\section{Limits and scaling of the quadratic Stark shift in a deep germanium well}

\subsection{Premises and dimensional analysis}

A Ge well of width $L$ has impenetrable walls at $z=\pm L/2$ and carries a uniform field $F$ along its normal. The bands are parabolic, the in-plane wave vectors are zero, and the Coulomb attraction between electron and hole is left out. The elementary charge is $e>0$; the electron has potential energy $eFz$ and the hole $-eFz$. The effective masses along $z$ are $m_e$ for the conduction band and $m_h$ for the light hole, and $m_0$ is the free-electron mass. The shift $\Delta E$ is the change of the lowest light-hole transition energy from its zero-field value, so a red shift is negative.

For one carrier of mass $m$, the quantities $m$, $eF$, $L$ and $\hbar$ form a single dimensionless group. With $x=z/L$,
\begin{equation}
E=\frac{\hbar^2}{mL^2}\,\varepsilon(f),\qquad
f=\frac{m\,eFL^3}{\hbar^2},\qquad
-\tfrac12\psi''+fx\,\psi=\varepsilon\psi,
\label{eq:scaled}
\end{equation}
and $\psi(\pm\frac12)=0$. The reflection $x\to-x$ turns $f$ into $-f$, so $\varepsilon$ is even in $f$, and electron and hole share the same function $\varepsilon$. At $f=0$ the lowest level is $\varepsilon=\pi^2/2$. An analytic expansion therefore begins with $f^2$, and the shift of one carrier is proportional to $m e^2F^2L^4/\hbar^2$. The coefficient and the next term remain to be found.

\subsection{Small field: quadratic law and quartic correction}

Set $k^2=2\varepsilon$ and $K(x)=k^2-2fx$, so that $\psi''+K\psi=0$. The form $\psi=g^{-1/2}\sin\theta$ with $\theta'=g>0$ solves this equation if
\begin{equation}
g^2=K+\frac34\left(\frac{g'}{g}\right)^2-\frac{g''}{2g}.
\label{eq:phase}
\end{equation}
Choosing $\theta(-\frac12)=0$ satisfies the first wall condition. The second wall and the absence of interior nodes then require $\int_{-1/2}^{1/2}g\,dx=\pi$. Each derivative of $K$ brings a factor $f$, and iteration of \eqref{eq:phase} gives
\begin{equation}
g=K^{1/2}+\frac{5f^2}{8K^{5/2}}-\frac{1105f^4}{128K^{11/2}}+O(f^6).
\end{equation}
Expanding in $f$ at fixed $k$ and integrating over the well turns the phase condition into
\begin{equation}
k-A(k)f^2-B(k)f^4+O(f^6)=\pi,
\end{equation}
\begin{equation}
A=\frac{1}{24k^3}-\frac{5}{8k^5},\qquad
B=\frac{1}{128k^7}-\frac{175}{192k^9}+\frac{1105}{128k^{11}}.
\end{equation}
Solving for $k$ order by order,
\begin{equation}
k=\pi+A f^2+(B+AA')f^4+O(f^6),
\end{equation}
with $A$, $A'$ and $B$ taken at $k=\pi$. Since $\varepsilon=k^2/2$,
\begin{equation}
\varepsilon=\frac{\pi^2}{2}+\pi A f^2+\left(\frac{A^2}{2}+\pi AA'+\pi B\right)f^4+O(f^6).
\end{equation}
Inserting the coefficients gives
\begin{equation}
\varepsilon=\frac{\pi^2}{2}-c_2f^2+c_4f^4+O(f^6),
\label{eq:low}
\end{equation}
\begin{equation}
c_2=\frac{15-\pi^2}{24\pi^4},\qquad
c_4=\frac{1}{288\pi^6}-\frac{35}{48\pi^8}+\frac{55}{8\pi^{10}}.
\end{equation}
Here $c_2=0.00219$ and $\sqrt{c_2/c_4}=111$. Both coefficients are positive, so the quartic term reduces the red shift.

The transition energy contains the sum of the two carrier energies. Restoring units,
\begin{equation}
\Delta E=-c_2\frac{(m_e+m_h)e^2F^2L^4}{\hbar^2}
+c_4\frac{(m_e^3+m_h^3)e^4F^4L^{10}}{\hbar^6}+O(F^6).
\label{eq:shift}
\end{equation}
The first term is the quadratic quantum-confined Stark shift. The quartic term reaches a fraction $\delta$ of it at
\begin{equation}
F_\delta=\frac{\hbar^2}{eL^3}
\sqrt{\frac{\delta\,c_2}{c_4\,(m_e^2-m_em_h+m_h^2)}}.
\label{eq:fdelta}
\end{equation}
The field at a fixed fractional correction thus falls as $L^{-3}$.

\subsection{Large field: one wall and its correction}

For $f>0$ the carrier is drawn to the wall at $x=-\frac12$. Put $\kappa=(2f)^{1/3}$ and
\begin{equation}
u=\kappa\left(x+\tfrac12\right)-s,\qquad
\varepsilon=-\frac f2+s\left(\frac{f^2}{2}\right)^{1/3}.
\end{equation}
The wave equation becomes $d^2\psi/du^2=u\psi$, with solutions $\mathrm{Ai}(u)$ and $\mathrm{Bi}(u)$. The two wall conditions are compatible if
\begin{equation}
\mathrm{Ai}(-s)\,\mathrm{Bi}(\kappa-s)=\mathrm{Bi}(-s)\,\mathrm{Ai}(\kappa-s).
\label{eq:airy}
\end{equation}
As $\kappa\to\infty$ the ratio $\mathrm{Ai}(\kappa-s)/\mathrm{Bi}(\kappa-s)$ tends to zero. The lowest level then has $s=s_1$, where $-s_1$ is the first zero of $\mathrm{Ai}$ and $s_1=2.3381$.

The far wall supplies the correction. Linearising \eqref{eq:airy} about $s_1$ and using the Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$ gives
\begin{equation}
s-s_1\simeq\frac{1}{\pi\,\mathrm{Ai}'(-s_1)^2}
\frac{\mathrm{Ai}(\kappa-s_1)}{\mathrm{Bi}(\kappa-s_1)}
\simeq\frac{\exp\left[-\frac43(\kappa-s_1)^{3/2}\right]}{2\pi\,\mathrm{Ai}'(-s_1)^2}.
\end{equation}
It is positive, since the second wall adds confinement, and it is exponentially small in $f^{1/2}$. Without it, the shift of the transition is
\begin{equation}
\Delta E_\infty=-eFL+s_1\sum_{i=e,h}\left(\frac{\hbar^2e^2F^2}{2m_i}\right)^{1/3}
-\frac{\pi^2\hbar^2}{2L^2}\left(\frac1{m_e}+\frac1{m_h}\right).
\label{eq:high}
\end{equation}
The leading term contains neither $\hbar$ nor the masses: it is the potential drop across the well.

\subsection{Regimes of each parameter and crossovers}

\paragraph{Field.} At fixed $L$ and masses, the shift grows as $F^2$ for small $F$ and as $F$ for large $F$, with relative corrections of order $F^2$ and $F^{-1/3}$. Equating the quadratic form of $\varepsilon$ to its one-wall form defines a crossover $f_\times$:
\begin{equation}
\frac{\pi^2}{2}-c_2f_\times^2=-\frac{f_\times}{2}+s_1\left(\frac{f_\times^2}{2}\right)^{1/3},
\qquad f_\times=31.4.
\end{equation}
For carrier $i$ it lies at the field $F_{\times,i}=f_\times\hbar^2/(m_i eL^3)$.

A strict bound on the quadratic law follows from $d\varepsilon/df=\langle x\rangle$. Since $|\langle x\rangle|\le\frac12$, the quadratic slope $2c_2f$ cannot persist beyond $f=1/(4c_2)=114$.

\paragraph{Width.} At fixed $F$, the shift of a narrow well scales as $L^4$, while its confinement energy scales as $L^{-2}$. For one carrier their ratio is $2c_2f^2/\pi^2$, which is proportional to $L^6$. In a wide well the shift tends to $-eFL$. The crossover width is
\begin{equation}
L_{\times,i}=\left(\frac{f_\times\hbar^2}{m_i eF}\right)^{1/3}.
\end{equation}

\paragraph{Masses.} In the quadratic regime the light hole supplies the fraction $m_h/(m_e+m_h)$ of the shift. For $m_h\ll m_e$ the electron shift remains, with relative correction $m_h/m_e$. If $m_h$ grows at fixed $F$ and $L$, the hole contribution does not grow without limit: by \eqref{eq:high} it approaches $-eFL/2$, with a leading correction proportional to $m_h^{-1/3}$. The crossover mass is $m_\times=f_\times\hbar^2/(eFL^3)$.

\paragraph{Barrier height.} Let the walls have a finite height $V_0$, let the mass be the same on both sides, and let the potential outside the well be constant at $V_0\pm eFL/2$. For large $V_0$ the outer wave decays over $\ell_i=\hbar/\sqrt{2m_iV_0}$. Matching at the right wall gives $\psi+\ell_i\,d\psi/dz=0$. To first order in $\ell_i$ this places the node at $L/2+\ell_i$, and the left wall behaves likewise. The effective width is $L+2\ell_i$, and the quadratic shift of carrier $i$ becomes
\begin{equation}
\Delta E_i=-c_2\frac{m_ie^2F^2L^4}{\hbar^2}
\left[1+\frac{8\ell_i}{L}+O\!\left(\frac{\ell_i^2}{L^2}\right)\right].
\end{equation}
The first-order correction equals a fraction $\eta$ at
\begin{equation}
V_\eta=\frac{32\hbar^2}{m_iL^2\eta^2}.
\end{equation}
A deep well in the sense of the quadratic formula therefore needs $V_0\gg 32\hbar^2/(m_iL^2)$.

\paragraph{Coulomb attraction.} With a uniform relative permittivity $\epsilon_r$ and the reduced mass $\mu=m_em_h/(m_e+m_h)$, scaling lengths by $L$ and energies by $\hbar^2/(\mu L^2)$ gives the Coulomb term the prefactor $L/a_X$, where
\begin{equation}
a_X=\frac{4\pi\epsilon_0\epsilon_r\hbar^2}{\mu e^2}.
\end{equation}
The premise of independent carriers is the limit $L/a_X\to0$ at fixed $f$ and fixed mass ratio.

\subsection{Numbers for the light-hole transition}

The assumed masses are $m_e=0.04\,m_0$ and $m_h=0.045\,m_0$, so the shifts below are those of the model. The reference well has $L=10$~nm and the field is $F=0.01$~V/nm. The band edges are taken as unstrained, separated by the compiled direct gap of Ge, 0.8~eV at room temperature (Waroquiers 2013).

At zero field the transition energy is
\begin{equation}
E_0=E_g+\frac{\pi^2\hbar^2}{2L^2}\left(\frac1{m_e}+\frac1{m_h}\right),
\end{equation}
which gives 0.978~eV, or a vacuum wavelength of 1268~nm. The quadratic law gives a red shift of 2.45~meV. This moves the transition by 3.18~nm to longer wavelength. The light hole supplies a fraction 0.529 of the shift.

The table compares the red shift $-\Delta E$ from the quadratic term of \eqref{eq:shift}, from \eqref{eq:high}, and from numerical diagonalisation of \eqref{eq:scaled} in the lowest 40 sine states of the well. The field is the same in all rows.

\begin{center}
\begin{tabular}{cccccc}
\hline
$L$ (nm) & $f_e$ & $f_h$ & quadratic (meV) & one-wall (meV) & diagonalised (meV)\\
\hline
10 & 5.25 & 5.91 & 2.45 & 68.1 & 2.44\\
20 & 42.0 & 47.2 & 39.2 & 34.9 & 34.5\\
40 & 336 & 378 & 627 & 202 & 202\\
\hline
\end{tabular}
\end{center}

In the first row both carriers lie below $f_\times$, and the quadratic law differs from the diagonalised shift by less than 1/100. In the second row both lie above $f_\times$, and the one-wall form is the nearer of the two. In the third row the one-wall form agrees with diagonalisation to better than 1/1000.

For $L=10$~nm the crossover fields are 0.0599~V/nm for the electron and 0.0532~V/nm for the light hole. At $F=0.01$~V/nm the corresponding crossover widths are 18.2~nm and 17.5~nm, and the crossover mass for the reference width is $0.239\,m_0$. By \eqref{eq:fdelta}, the quartic term reaches the fraction $\delta=0.01$ at 0.0198~V/nm.

The field $F$ is varied in the figure, which shows the red shift $-\Delta E$ of the light-hole transition at fixed $L=10$~nm, $m_e=0.04\,m_0$ and $m_h=0.045\,m_0$. The diagonalised shift follows the quadratic law at small fields and joins the one-wall form at large fields. The two approximations cross between the crossover fields of the light hole and the electron, 0.0532 and 0.0599~V/nm.

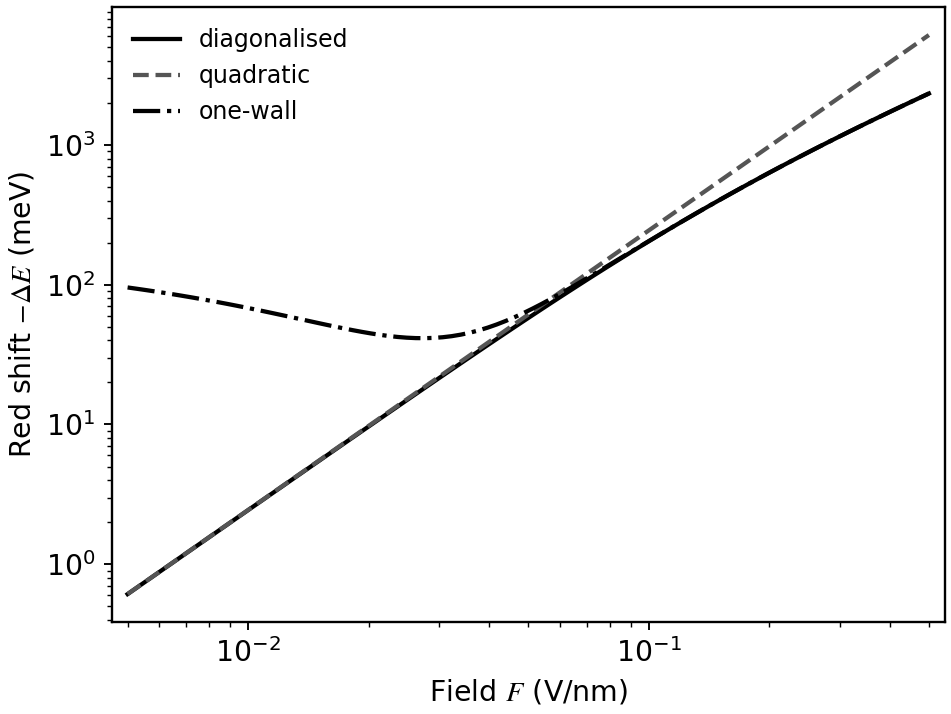

The barrier condition is more demanding. For the electron in the reference well, a first-order penetration correction of $\eta=0.1$ requires $V_\eta=61.0$~eV. The tabulated shifts therefore belong to the model with impenetrable walls. With the compiled static dielectric constant 16.2 at 300~K (Ioffe Institute), the Coulomb parameter of the reference well is $L/a_X=0.247$.